# Maxwell-Wagner charge and relaxation in a leaky gate bilayer

**Claim.** Two ohmic dielectric layers in series carry a constant voltage $V$. Free charge collects at their common interface until both layers conduct the same current density. The final charge per area and the time constant of its approach are

$$Q=V\,\frac{\varepsilon_2\sigma_1-\varepsilon_1\sigma_2}{\sigma_2 d_1+\sigma_1 d_2},\qquad \tau=\frac{\varepsilon_1 d_2+\varepsilon_2 d_1}{\sigma_1 d_2+\sigma_2 d_1}.$$

Here $\varepsilon_i$ is the absolute permittivity, $\sigma_i$ the conductivity and $d_i$ the thickness of layer $i$.

## 1. Premises and conventions

**Geometry.** Layer 1 fills $0<x<d_1$ and layer 2 fills $d_1<x<d_1+d_2$. The left electrode touches layer 1, the right electrode touches layer 2. Fields and currents point along $x$ and depend on $x$ and the time $t$ alone. They count as positive from layer 1 to layer 2.

**Materials.** In each layer

$$D_i=\varepsilon_iE_i,\qquad J_i=\sigma_iE_i,$$

with positive constants $\varepsilon_i=\kappa_i\varepsilon_0$ and $\sigma_i$. The temperature is uniform and fixed, so the conductivities do not change with time.

**Interfaces.** The electrodes have equal work functions. No interface carries a dipole sheet, and the contacts pass current without a voltage drop. The applied voltage therefore equals the potential drop across the two layers. $V$ is the potential of the left electrode minus that of the right one.

**Start.** For $t<0$ there is no voltage, no field and no free charge. From $t=0$ on, an ideal source holds the voltage at $V$.

**Charge.** $q(t)$ is the free charge per area in the sheet at $x=d_1$. Polarization charge is contained in $\varepsilon_i$ and is not part of $q$. $Q$ is the steady value of $q$.

Three abbreviations shorten the algebra:

$$A=\varepsilon_1d_2+\varepsilon_2d_1,\qquad B=\sigma_1d_2+\sigma_2d_1,\qquad M=\varepsilon_2\sigma_1-\varepsilon_1\sigma_2.$$

$A$ and $B$ are positive; $M$ can have either sign.

## 2. No charge inside the layers

Let $\rho$ be the free charge density inside layer $i$. Gauss's law gives $\varepsilon_i\,\partial E/\partial x=\rho$. Charge conservation then gives

$$\frac{\partial\rho}{\partial t}=-\frac{\partial J}{\partial x}=-\sigma_i\frac{\partial E}{\partial x}=-\frac{\sigma_i}{\varepsilon_i}\,\rho .$$

At each point the solution is $\rho(t)=\rho(0)\,e^{-\sigma_it/\varepsilon_i}$. Since $\rho(0)=0$, the interior stays neutral. Hence:

- $E_1$ and $E_2$ are uniform within their layers;
- free charge sits at the electrodes and at the interface;
- one number, $q$, describes the internal charge state.

## 3. Fields from voltage and interface charge

The potential drop is the integral of the field:

$$E_1d_1+E_2d_2=V. \tag{1}$$

Apply Gauss's law to a flat box around the interface. Flux leaves through the face in layer 2 and enters through the face in layer 1:

$$\varepsilon_2E_2-\varepsilon_1E_1=q. \tag{2}$$

**Solve for $E_1$.** Multiply (1) by $\varepsilon_2$, multiply (2) by $d_2$, and subtract. The terms in $E_2$ cancel:

$$(\varepsilon_2d_1+\varepsilon_1d_2)E_1=\varepsilon_2V-d_2q.$$

**Solve for $E_2$.** Multiply (1) by $\varepsilon_1$, multiply (2) by $d_1$, and add. The terms in $E_1$ cancel:

$$(\varepsilon_1d_2+\varepsilon_2d_1)E_2=\varepsilon_1V+d_1q.$$

Therefore

$$E_1=\frac{\varepsilon_2V-d_2q}{A},\qquad E_2=\frac{\varepsilon_1V+d_1q}{A}. \tag{3}$$

A positive sheet charge lowers $E_1$ and raises $E_2$. These relations hold at each instant, whether or not the currents have become equal.

## 4. Equation of motion for the charge

The interface gains charge from layer 1 at the rate $J_1$ and loses it to layer 2 at the rate $J_2$:

$$\frac{dq}{dt}=\sigma_1E_1-\sigma_2E_2. \tag{4}$$

Insert (3) and collect the terms in $V$ and $q$:

$$\frac{dq}{dt}=\frac{(\sigma_1\varepsilon_2-\sigma_2\varepsilon_1)V-(\sigma_1d_2+\sigma_2d_1)q}{A}
=\frac{MV-Bq}{A}. \tag{5}$$

The right side contains $V$ but not its time derivative. A finite voltage step thus gives a finite rate $dq/dt$, and $q$ cannot jump. The initial condition is $q(0^+)=0$.

## 5. The steady charge

Set $dq/dt=0$ in (5):

$$\boxed{Q=\frac{MV}{B}=V\,\frac{\varepsilon_2\sigma_1-\varepsilon_1\sigma_2}{\sigma_2d_1+\sigma_1d_2}} \tag{6}$$

**Second route.** In the steady state both layers carry one current density $J_\infty$, so $E_i=J_\infty/\sigma_i$. Equation (1) becomes

$$J_\infty\left(\frac{d_1}{\sigma_1}+\frac{d_2}{\sigma_2}\right)=V
\quad\Rightarrow\quad J_\infty=\frac{\sigma_1\sigma_2V}{B}.$$

The steady fields are

$$E_1(\infty)=\frac{\sigma_2V}{B},\qquad E_2(\infty)=\frac{\sigma_1V}{B}. \tag{7}$$

Their insertion in (2) reproduces (6).

**Sign.** Define the relaxation time of each layer by $\tau_i=\varepsilon_i/\sigma_i$. Equation (2) with $E_i=J_\infty/\sigma_i$ reads

$$Q=J_\infty(\tau_2-\tau_1). \tag{8}$$

For $V>0$ the charge is positive if $\tau_2>\tau_1$ and negative if $\tau_2<\tau_1$. Thicknesses affect its magnitude through $J_\infty$ but not its sign. Reversal of $V$ reverses $Q$.

**Vanishing charge.** If $\tau_1=\tau_2$, then $M=0$, and (5) with $q(0^+)=0$ gives $q=0$ at all later times. Equal conductivities alone do not suffice: with $\sigma_1=\sigma_2$ the charge vanishes if the permittivities are equal too.

## 6. The approach to the steady state

Divide the numerator and denominator of (5) by $B$ and use (6):

$$\frac{dq}{dt}=\frac{Q-q}{\tau},\qquad
\boxed{\tau=\frac AB=\frac{\varepsilon_1d_2+\varepsilon_2d_1}{\sigma_1d_2+\sigma_2d_1}} \tag{9}$$

Since $Q$ is constant, $u=q-Q$ obeys $du/dt=-u/\tau$. The product $u\,e^{t/\tau}$ has zero derivative and keeps its initial value $-Q$. Hence

$$q(t)=Q\left(1-e^{-t/\tau}\right). \tag{10}$$

The time at which $q$ reaches a fraction $f$ of $Q$ follows from $1-e^{-t_f/\tau}=f$:

$$t_f=-\tau\ln(1-f),\qquad 0\le f<1. \tag{11}$$

**Fields during the approach.** At $t=0^+$ equation (3) with $q=0$ gives

$$E_1(0^+)=\frac{\varepsilon_2V}{A},\qquad E_2(0^+)=\frac{\varepsilon_1V}{A}. \tag{12}$$

The fields depend linearly on $q$, so they relax with the same exponential:

$$E_i(t)=E_i(\infty)+\left[E_i(0^+)-E_i(\infty)\right]e^{-t/\tau}.$$

From (3), the total changes are

$$E_1(\infty)-E_1(0^+)=-\frac{d_2Q}{A},\qquad
E_2(\infty)-E_2(0^+)=+\frac{d_1Q}{A}. \tag{13}$$

Their sum weighted with $d_1$ and $d_2$ vanishes, as constant $V$ requires. The ratio $E_2/E_1$ starts at $\varepsilon_1/\varepsilon_2$, set by the permittivities, and ends at $\sigma_1/\sigma_2$, set by the conductivities.

## 7. What the time constant means

Per area, let $C_i=\varepsilon_i/d_i$ and $G_i=\sigma_i/d_i$. Division of $A$ and $B$ by $d_1d_2$ gives

$$\tau=\frac{C_1+C_2}{G_1+G_2}. \tag{14}$$

The layers lie in series for the applied voltage, yet their capacitances and conductances add here. The reason is the fixed voltage: a change of the interface potential changes both layer voltages by equal and opposite amounts. The interface then charges against both electrodes and discharges through both layers.

Since $C_i=G_i\tau_i$,

$$\tau=\frac{G_1\tau_1+G_2\tau_2}{G_1+G_2}. \tag{15}$$

This is a mean of $\tau_1$ and $\tau_2$ with positive weights. If the two differ, $\tau$ lies strictly between them.

**Limit of a blocking layer 2.** Let $\sigma_2\to0$ at fixed $\sigma_1$. Then

$$Q\to\frac{\varepsilon_2V}{d_2},\qquad \tau\to\frac{C_1+C_2}{G_1},\qquad J_\infty\to0.$$

Equation (7) gives $E_1(\infty)\to0$ and $E_2(\infty)\to V/d_2$. Layer 2 takes the full voltage, and the interface charge is the charge of a capacitor made of layer 2 alone.

## 8. Current in the external circuit

The left electrode carries the free charge $\varepsilon_1E_1$ per area. The source supplies the current density $J_t$, and layer 1 removes $\sigma_1E_1$. Thus

$$J_t=\sigma_1E_1+\varepsilon_1\frac{dE_1}{dt}. \tag{16}$$

The right electrode carries $-\varepsilon_2E_2$. The same balance there gives $\sigma_2E_2+\varepsilon_2\,dE_2/dt$ for the current that leaves the stack. The difference of the two expressions is $\sigma_1E_1-\sigma_2E_2-dq/dt$, by (2), and vanishes by (4). One terminal current flows through the whole circuit.

**Charge at the step.** At $t=0$ the left electrode charge jumps from zero to

$$\varepsilon_1E_1(0^+)=C_\infty V,\qquad C_\infty=\frac{\varepsilon_1\varepsilon_2}{A}. \tag{17}$$

$C_\infty$ is the series capacitance of the two layers per area.

**Current after the step.** By (13), the decaying part of $E_1$ is $(d_2Q/A)e^{-t/\tau}$. Its contribution to (16) is

$$\frac{d_2Q}{A}\left(\sigma_1-\frac{\varepsilon_1}{\tau}\right)e^{-t/\tau}.$$

The bracket simplifies:

$$\sigma_1-\frac{\varepsilon_1B}{A}
=\frac{\sigma_1(\varepsilon_1d_2+\varepsilon_2d_1)-\varepsilon_1(\sigma_1d_2+\sigma_2d_1)}{A}
=\frac{d_1M}{A}.$$

With $Q=MV/B$ the terminal current for $t>0$ is

$$J_t(t)=J_\infty+\frac{d_1d_2M^2V}{A^2B}\,e^{-t/\tau}. \tag{18}$$

For $V>0$ the transient term is never negative. The current decreases if $M\ne0$, whichever sign the interface charge has.

**Absorbed charge.** The integral of the transient term from $0$ to $\infty$ is its amplitude times $\tau$. Write it as $\Delta C\,V$:

$$\Delta C=\frac{d_1d_2M^2}{AB^2}. \tag{19}$$

Beyond the steady leakage, the source has delivered $(C_\infty+\Delta C)V$ per area.

**Energy balance.** Multiply the terminal current, written for layer $i$, by $E_id_i$ and sum:

$$J_tV=\sum_{i=1}^2d_i\sigma_iE_i^2+\frac{d}{dt}\sum_{i=1}^2\frac{d_i\varepsilon_iE_i^2}{2}.$$

The left side uses (1). The source power per area equals Joule heat plus the growth of field energy.

## 9. The same time constant at an alternating voltage

Let $V(t)=\mathrm{Re}(\hat Ve^{i\omega t})$ and let all transients have decayed. Equation (16) and its counterpart for layer 2 give

$$\hat J=(\sigma_i+i\omega\varepsilon_i)\hat E_i,\qquad i\text{ as subscript}=1,2.$$

Insert both fields in (1). The admittance per area is

$$y=\frac{\hat J}{\hat V}=\frac{(\sigma_1+i\omega\varepsilon_1)(\sigma_2+i\omega\varepsilon_2)}{B+i\omega A}. \tag{20}$$

Separate the direct conductance $G_0=\sigma_1\sigma_2/B$ and the term $i\omega C_\infty$. The numerator that remains over $B+i\omega A$ is

$$i\omega\left(\sigma_1\varepsilon_2+\sigma_2\varepsilon_1-\frac{\sigma_1\sigma_2A}{B}-\frac{\varepsilon_1\varepsilon_2B}{A}\right)
=i\omega\,\frac{(\sigma_1A-\varepsilon_1B)(\varepsilon_2B-\sigma_2A)}{AB}.$$

The first factor is $d_1M$, as found in section 8. The second is $d_2M$ by the same expansion. The remainder is therefore $i\omega\,d_1d_2M^2/(AB)=i\omega B\,\Delta C$, so

$$y=G_0+i\omega C_\infty+\frac{i\omega\,\Delta C}{1+i\omega\tau}. \tag{21}$$

The capacitance defined by $\mathrm{Im}(y)/\omega$ is

$$C(\omega)=C_\infty+\frac{\Delta C}{1+\omega^2\tau^2}. \tag{22}$$

It falls from $C_\infty+\Delta C$ at low frequency to $C_\infty$ at high frequency. At $\omega\tau=1$ half of $\Delta C$ remains. This dispersion arises although $\varepsilon_i$ and $\sigma_i$ do not depend on frequency.

## 10. Removal of the voltage

Start from the steady state and count $t$ anew from the switching instant.

**Short circuit.** Set $V=0$ in (5). The charge starts at $Q$ and obeys $dq/dt=-q/\tau$:

$$q(t)=Q\,e^{-t/\tau},\qquad E_1=-\frac{d_2q}{A},\qquad E_2=\frac{d_1q}{A}.$$

For $Q>0$ both fields point away from the interface. The calculation that led to (18) now gives

$$J_t(t)=-\frac{d_1d_2M^2V}{A^2B}\,e^{-t/\tau},\qquad t>0,$$

where $V$ is the voltage before the short circuit. The absorbed charge $\Delta C\,V$ returns through the external circuit.

**Open circuit.** Now $J_t=0$, and each layer obeys $\varepsilon_i\,dE_i/dt=-\sigma_iE_i$. With the initial fields (7),

$$E_i(t)=\frac{J_\infty}{\sigma_i}\,e^{-t/\tau_i},\qquad
q(t)=J_\infty\left(\tau_2e^{-t/\tau_2}-\tau_1e^{-t/\tau_1}\right).$$

If $\tau_1\ne\tau_2$, two exponentials appear, and neither has the time constant $\tau$. The constant $\tau$ thus belongs to a stack whose terminal voltage is held fixed.

## 11. Numerical illustration: a model ZrO₂/Al₂O₃ capacitor

Layer 1 stands for ZrO₂ and layer 2 for Al₂O₃. The stack is held at 360 K, and 1 V is applied from the ZrO₂ side. The permittivities and conductivities below are assumed parameters of the model at this temperature; the results are the model's.

| Quantity | Layer 1 (ZrO₂) | Layer 2 (Al₂O₃) |
|---|---:|---:|
| thickness $d_i$ (nm), given | 6 | 2 |
| relative permittivity $\kappa_i$, assumed | 30 | 9 |
| conductivity $\sigma_i$ (S/m), assumed | 2 × 10⁻¹¹ | 10⁻¹² |

**Step 1: sign.** The layer relaxation times are $\tau_1=$ 13.3 s and $\tau_2=$ 79.7 s. Since $\tau_2>\tau_1$ and $V>0$, equation (8) predicts positive interface charge.

**Step 2: steady charge.** Equation (6) gives

$Q=$ 0.0289 C/m².

Division by the elementary charge gives a density of 1.80 × 10¹³ cm⁻² elementary charges.

$\sigma_2$, the conductivity of the Al₂O₃ layer, is varied in the plot of the steady charge $Q$, while $V=$ 1 V, $\sigma_1=$ 2 × 10⁻¹¹ S/m, $d_1=$ 6 nm, $d_2=$ 2 nm, $\kappa_1=$ 30 and $\kappa_2=$ 9 stay fixed. For small $\sigma_2$ the charge levels off at the blocking limit $\varepsilon_2V/d_2=$ 0.0398 C/m². It falls as $\sigma_2$ grows and changes sign at $\sigma_2=$ 6.00 × 10⁻¹² S/m, where $\tau_1=\tau_2$.

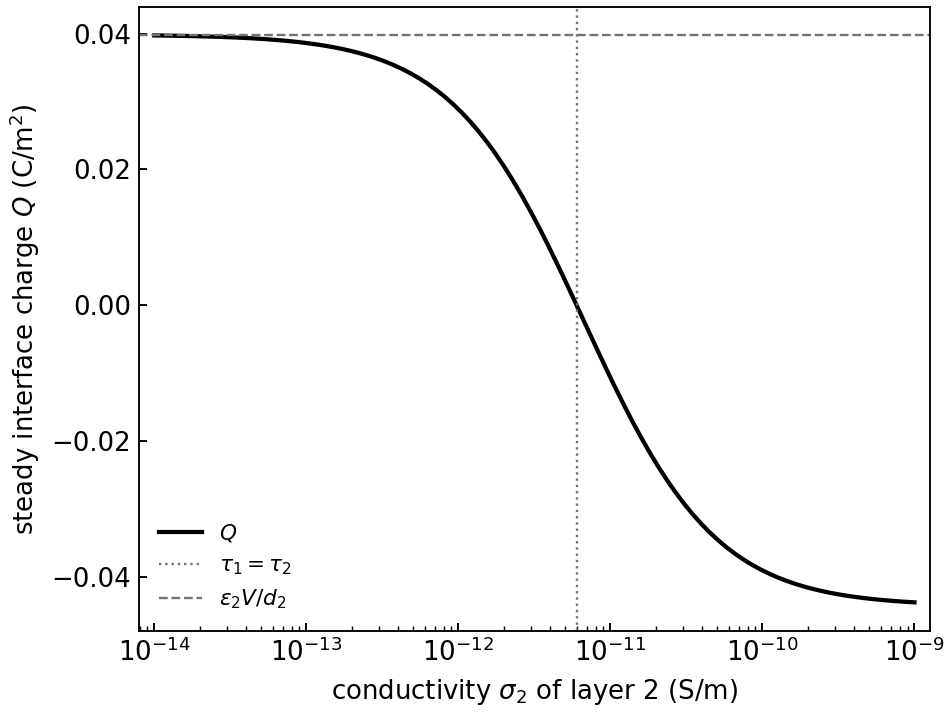

**Step 3: relaxation.** Equation (9) gives $\tau=$ 21.9 s, which lies between $\tau_1$ and $\tau_2$ as (15) requires. By (11), the charge reaches the fraction 0.95 of its final value after 65.7 s.

**Step 4: fields.** Equations (12) and (7) give the fields just after the step and in the steady state:

| Field | $t=0^+$ (V/nm) | $t\to\infty$ (V/nm) |
|---|---:|---:|
| $E_1$ in ZrO₂ | 0.0789 | 0.0217 |
| $E_2$ in Al₂O₃ | 0.263 | 0.435 |

The positive charge lowers the field in layer 1 and raises it in layer 2. The voltage across the Al₂O₃ layer grows from 0.526 V to 0.870 V.

**Step 5: terminal quantities.** The steady leakage is $J_\infty=$ 4.35 × 10⁻⁸ A/cm². The step first places $C_\infty V=$ 0.0210 C/m² on the left electrode. The relaxation then absorbs a further $\Delta C\,V=$ 0.00991 C/m².

**Result.** In this model stack the interface charge settles at 0.0289 C/m² with a time constant of 21.9 s.